# Sum rule for degrees of rate control with gas transport

The growth rate of an epitaxial film depends on the rate constants of the surface steps and on the transfer coefficients that carry gas to and from the surface. The logarithmic sensitivities of the rate to all these parameters add up to 1. This page proves the rule for a general network of surface steps, then works it out for silicon growth from silane.

## Definitions and premises

**Steps.** Surface step $i$ has the net rate per area

$$r_i = k_i\,\varphi_i(\theta, c),\qquad k_i>0 .$$

Here $\theta$ is the list of independent adsorbate coverages and $c$ the list of gas concentrations at the surface. The vacant fraction has been eliminated by the site balance. For a reversible mass-action step,

$$\varphi_i = (\text{reactant factors}) - \frac{1}{K_i}(\text{product factors}),$$

so the forward constant is $k_i$ and the reverse constant is $k_i/K_i$. An irreversible step lacks the second term. The function $\varphi_i$ contains the equilibrium constant $K_i$, but no rate constant and no transfer coefficient.

**Steady growth.** The number of sites per area is constant, and the coverages do not change in time. If step $i$ produces $\nu_{mi}$ units of adsorbate $m$ per event (negative if it consumes them), then

$$\sum_i \nu_{mi}\,k_i\varphi_i(\theta,c)=0\quad\text{for every } m. \tag{1}$$

**Growth rate.** With $g_i$ film atoms added per event of step $i$,

$$R=\sum_i g_i\,k_i\varphi_i(\theta,c)>0. \tag{2}$$

**Transport.** Gas $j$ has the fixed concentration $c_j^0$ in the supply. Its flux towards the surface is $h_j(c_j^0-c_j)$, where $h_j>0$ is independent of the $k_i$ and of the concentrations. If step $i$ consumes $a_{ji}$ molecules of gas $j$ per event (negative if it releases them), and no reaction takes place in the gas, the steady balance is

$$h_j(c_j^0-c_j)-\sum_i a_{ji}\,k_i\varphi_i(\theta,c)=0\quad\text{for every } j. \tag{3}$$

**Regularity.** The functions $\varphi_i$ are continuously differentiable near the steady state considered. The Jacobian matrix of the balances with respect to their unknowns is nonsingular there.

**Sensitivities.** The degree of rate control of step $i$ and the corresponding sensitivity to transport are

$$X_i=\frac{\partial\ln R}{\partial\ln k_i},\qquad Y_j=\frac{\partial\ln R}{\partial\ln h_j}.$$

Each derivative holds the other $k$ and $h$, all $K_i$ and the temperature fixed. It also holds either the surface gas composition $c$ or the supply composition $c^0$ fixed, and this choice must be stated. A superscript s marks derivatives at fixed surface composition.

Because $K_i$ is fixed, $X_i$ scales the forward and reverse constants of a step together. By the chain rule it equals the sum of the sensitivities to the two constants taken as separate parameters.

## Fixed surface gas composition

Let $c$ be given. The unknowns are the coverages, and the equations are (1). Write the left-hand sides of (1) as a vector $F(\theta;k)$. Each term contains exactly one rate constant as a factor, so for any pure number $\lambda>0$

$$F(\theta;\lambda k)=\lambda F(\theta;k).$$

Let $\theta^*$ be the steady state for the constants $k$. Then $F(\theta^*;\lambda k)=\lambda\cdot 0=0$, so $\theta^*$ is also a steady state for the constants $\lambda k$.

It remains to show that this is the state reached by following the original one as the constants change. By the implicit function theorem, the nonsingular Jacobian gives a differentiable branch $\theta(k)$ of steady states. Within a neighbourhood of $\theta^*$, this branch contains the only solution for each nearby set of constants. For $\lambda$ near 1, $\theta^*$ is such a solution, hence $\theta(\lambda k)=\theta^*$.

Equation (2) also has one rate constant in each term. With unchanged coverages it gives

$$R(\lambda k)=\lambda R(k).$$

Differentiate both sides with respect to $\lambda$ and set $\lambda=1$:

$$\sum_i k_i\frac{\partial R}{\partial k_i}=R .$$

Division by $R>0$ yields

$$\boxed{\sum_i X_i^{\mathrm s}=1\quad\text{at fixed surface gas composition.}} \tag{4}$$

The $k_i$ may have different units, because $\lambda$ is a pure number.

## Fixed supply composition

Now the surface concentrations are unknowns too, and (1) and (3) are solved together for $(\theta,c)$. Multiply every $k_i$ and every $h_j$ by $\lambda$. Each term of (1) contains one $k_i$. Each term of (3) contains either one $k_i$ or one $h_j$. All balances are therefore multiplied by $\lambda$, and the old solution $(\theta^*,c^*)$ still satisfies them.

The implicit function theorem, applied to the joint system, again identifies this solution with the branch through the original state. The arguments of every $\varphi_i$ in (2) are thus unchanged, and

$$R(\lambda k,\lambda h)=\lambda R(k,h).$$

Differentiation at $\lambda=1$ and division by $R$ give

$$\boxed{\sum_i X_i+\sum_j Y_j=1\quad\text{at fixed supply composition.}} \tag{5}$$

Scaling the $k_i$ alone would multiply the reaction terms of (3) but leave the transport terms as they were. The old concentrations would then fail to satisfy the balance of any gas with a nonzero net flux. This is why the $Y_j$ belong in the sum.

## Model for silicon growth from silane

The model has two surface steps, with $*$ denoting a vacant site:

1. Silane adsorption, irreversible: $\mathrm{SiH_4}+2*\rightarrow \mathrm{Si(film)}+2\mathrm{H}*+\mathrm{H_2}$
2. Hydrogen desorption, reversible: $2\mathrm{H}*\rightleftharpoons \mathrm{H_2}+2*$

Let $\theta$ be the hydrogen coverage, $S$ the silane concentration at the surface and $H$ the hydrogen concentration there. With randomly occupied sites the model rates are

$$r_1=k_1S(1-\theta)^2,\qquad r_2=k_2\left[\theta^2-\frac{H}{K}(1-\theta)^2\right].$$

Step 1 adds two adsorbed hydrogen atoms per event and step 2 removes two. Steady coverage therefore requires $r_1=r_2$, and since step 1 adds one silicon atom, $R=r_1=r_2$.

### Surface rate law

Set $y=\theta/(1-\theta)$ and divide $r_1=r_2$ by $(1-\theta)^2$. This gives $k_1S=k_2(y^2-H/K)$, so

$$y=\sqrt{a+b},\qquad a=\frac{k_1S}{k_2},\qquad b=\frac{H}{K}.$$

Since $1-\theta=1/(1+y)$,

$$R=\frac{k_1S}{(1+y)^2}. \tag{6}$$

To differentiate (6), use $2y\,dy=da+db$:

$$d\ln R=d\ln k_1+d\ln S-\frac{da+db}{y(1+y)}.$$

Define

$$A=\frac{a}{y(1+y)},\qquad B=\frac{b}{y(1+y)}.$$

With $da=a(d\ln k_1+d\ln S-d\ln k_2)$ and $db=b\,d\ln H$ at fixed $K$,

$$d\ln R=(1-A)\,d\ln k_1+A\,d\ln k_2+(1-A)\,d\ln S-B\,d\ln H. \tag{7}$$

At fixed surface composition, $X_1^{\mathrm s}=1-A$ and $X_2^{\mathrm s}=A$. Their sum is 1, as (4) requires. Because $y(1+y)=y+a+b$, the value of $A$ lies between 0 and 1.

### Boundary-layer diffusion

Both gases diffuse through a stagnant isothermal layer of thickness $\delta$, dilute in a carrier gas and with constant diffusivities $D_S$ and $D_H$. Without gas reactions the steady flux is the same at every height. Fick's law then gives a linear profile and a flux $D_j(c_j^0-c_j)/\delta$, so $h_j=D_j/\delta$.

Each deposited silicon atom consumes one silane molecule. It releases two hydrogen molecules, one in each step. Hence

$$S=S_0-\frac{R}{h_S},\qquad H=H_0+\frac{2R}{h_H}. \tag{8}$$

Equations (6) and (8) have one solution with $0<R<h_SS_0$. As $R$ rises, $S$ falls and $H$ rises, so by (7) the right-hand side of (6) falls. It is positive at $R=0$ and zero at $R=h_SS_0$, and therefore meets the rising left-hand side once.

### Coupled sensitivities

Differentiate (8) at fixed $S_0$ and $H_0$:

$$d\ln S=-u_S(d\ln R-d\ln h_S),\qquad u_S=\frac{R}{h_SS},$$

$$d\ln H=u_H(d\ln R-d\ln h_H),\qquad u_H=\frac{2R}{h_HH}.$$

Insert both into (7) and collect the terms in $d\ln R$ on the left. Their coefficient is

$$Q=1+(1-A)u_S+Bu_H,$$

and the four sensitivities follow:

$$X_1=\frac{1-A}{Q},\quad X_2=\frac{A}{Q},\quad Y_S=\frac{(1-A)u_S}{Q},\quad Y_H=\frac{Bu_H}{Q}. \tag{9}$$

The numerators add up to $Q$, so the sum is 1, in agreement with (5).

The regularity premise holds here because $Q\geq1$. If no parameter changes, the linearised equations give $Q\,d\ln R=0$. Then $d\ln R$, $d\ln S$, $d\ln H$ and $dy$ all vanish, so the Jacobian has no nonzero null vector.

Two consequences follow from (9). Transport divides both surface sensitivities by the same $Q$, so their ratio at the given surface state is unchanged. Also, since both transfer coefficients vary as $1/\delta$,

$$\frac{\partial\ln R}{\partial\ln\delta}=-(Y_S+Y_H)=X_1+X_2-1. \tag{10}$$

The response to the layer thickness thus gives the combined control by the two surface steps.

## Numerical illustration

Take a surface and boundary layer at 1000 K, with supply partial pressures of 10 Pa silane and 5 Pa hydrogen in argon at a total pressure of 20000 Pa. The ideal-gas law $c=p/(k_BT)$ gives $S_0=$ 7.24 × 10¹⁴ cm⁻³ and $H_0=$ 3.62 × 10¹⁴ cm⁻³.

The remaining parameters are assumed, so the results belong to this model:

- adsorption: $k_1=$ 20 cm/s
- desorption: $k_2=$ 2 × 10¹⁶ cm⁻² s⁻¹ and $K=$ 5 × 10¹⁵ cm⁻³
- diffusivities: $D_S=$ 5 cm²/s and $D_H=$ 20 cm²/s
- layer thickness: $\delta=$ 0.5 cm

The transfer coefficients are $h_S=$ 10 cm/s and $h_H=$ 40 cm/s. Solving (6) with (8) gives a growth flux $R=$ 2.90 × 10¹⁵ silicon atoms per cm² and second. The surface state is $S=$ 4.35 × 10¹⁴ cm⁻³, $H=$ 5.07 × 10¹⁴ cm⁻³ and $\theta=$ 0.423. The summed partial pressures of silane and hydrogen are below one thousandth of the total pressure at both edges of the layer, consistent with the dilute premise.

From this state, $A=$ 0.343, $B=$ 0.0800, $u_S=$ 0.667, $u_H=$ 0.286 and $Q=$ 1.46. The sensitivities are:

| Parameter varied | Fixed surface gas | Fixed supply gas |
|---|---|---|
| Silane adsorption, $k_1$ | 0.657 | 0.450 |
| Hydrogen desorption, $k_2$ at fixed $K$ | 0.343 | 0.235 |
| Silane transfer, $h_S$ | not varied | 0.300 |
| Hydrogen transfer, $h_H$ | not varied | 0.0156 |
| Sum of unrounded values | 1 | 1 |

At fixed supply composition, silane adsorption has the largest sensitivity, followed by silane transfer, hydrogen desorption and hydrogen transfer. The two surface steps together account for 0.684. By (10), $\partial\ln R/\partial\ln\delta=$ −0.316: a small relative increase in layer thickness lowers the growth flux by this fraction of the increase.

The four sensitivities at fixed supply composition are plotted against the layer thickness $\delta$, for 10 Pa silane and 5 Pa hydrogen in the supply at 1000 K, with the rate constants, $K$ and the diffusivities held at the values above. As the layer thickens, control passes from the two surface steps to silane transfer, while $Y_H$ stays small throughout. The curves for $X_1$ and $Y_S$ cross where $u_S=1$, as (9) requires.

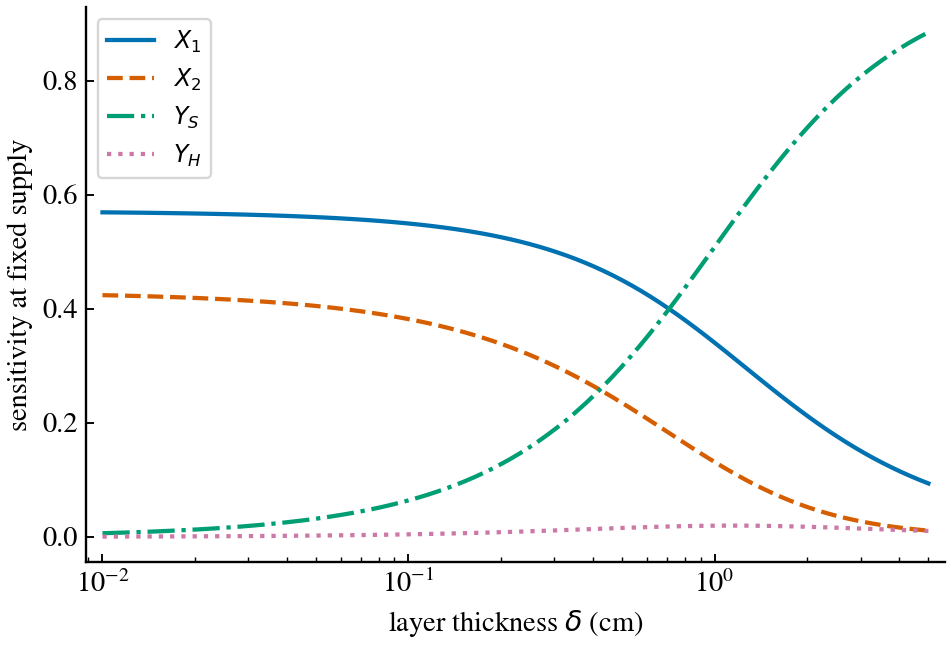

